# Escape rate from a diverging iteration

In a five-frequency model of vacancy diffusion in an fcc metal, a model solute's exchange rate $w_2$ is sought from a prescribed $D_2/D_0$. This ratio fixes the product $W=w_2f_2$, with

$$f_2=\frac{H}{w_2+H},\qquad H=w_1+Q.$$

Here $w_1=\nu e^{-E_1/kT}$ is the rate at which the vacancy circles the solute, and $Q$ is its effective escape rate. Each step sets the next $w_2$ to $W/f_2$. Take $\nu=5.9$ THz and $kT=0.0879$ eV.

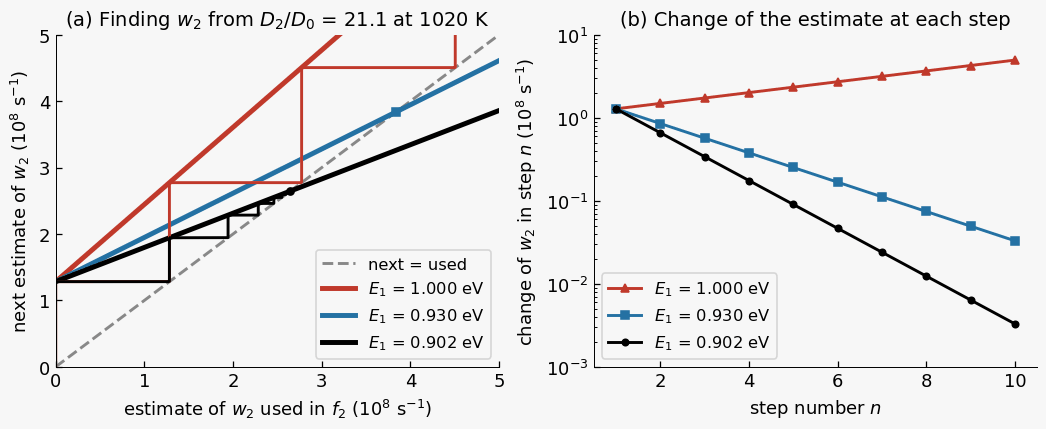

**Exercise.** Find $Q$ from the red data. Above which $E_1$ can no $w_2$ reproduce the ratio, with all else fixed?

**Solution.** Rates are in $10^8$ s⁻¹. The update is linear:

$$w_2^{\text{next}}=W+\frac{W}{H}\,w_2.$$

The common intercept in (a) gives $W\approx1.3$. In (b), successive changes grow by the factor $W/H$. From the first and last red triangles,

$$W/H\approx(5.0/1.3)^{1/9}\approx1.16,$$

so $H\approx1.12$. At 1.000 eV, $w_1=0.68$, leaving $Q\approx0.44$.

However fast the exchange, $w_2f_2$ stays below $H$. A solution therefore needs $H>W$. The limit is $w_1=W-Q\approx0.86$, or

$$E_1=kT\ln(\nu/w_1)\approx0.98\ \text{eV}.$$

Red lies beyond it: its line is steeper than the dashed one, and they never meet at positive $w_2$.

Timing: the run behind this took 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
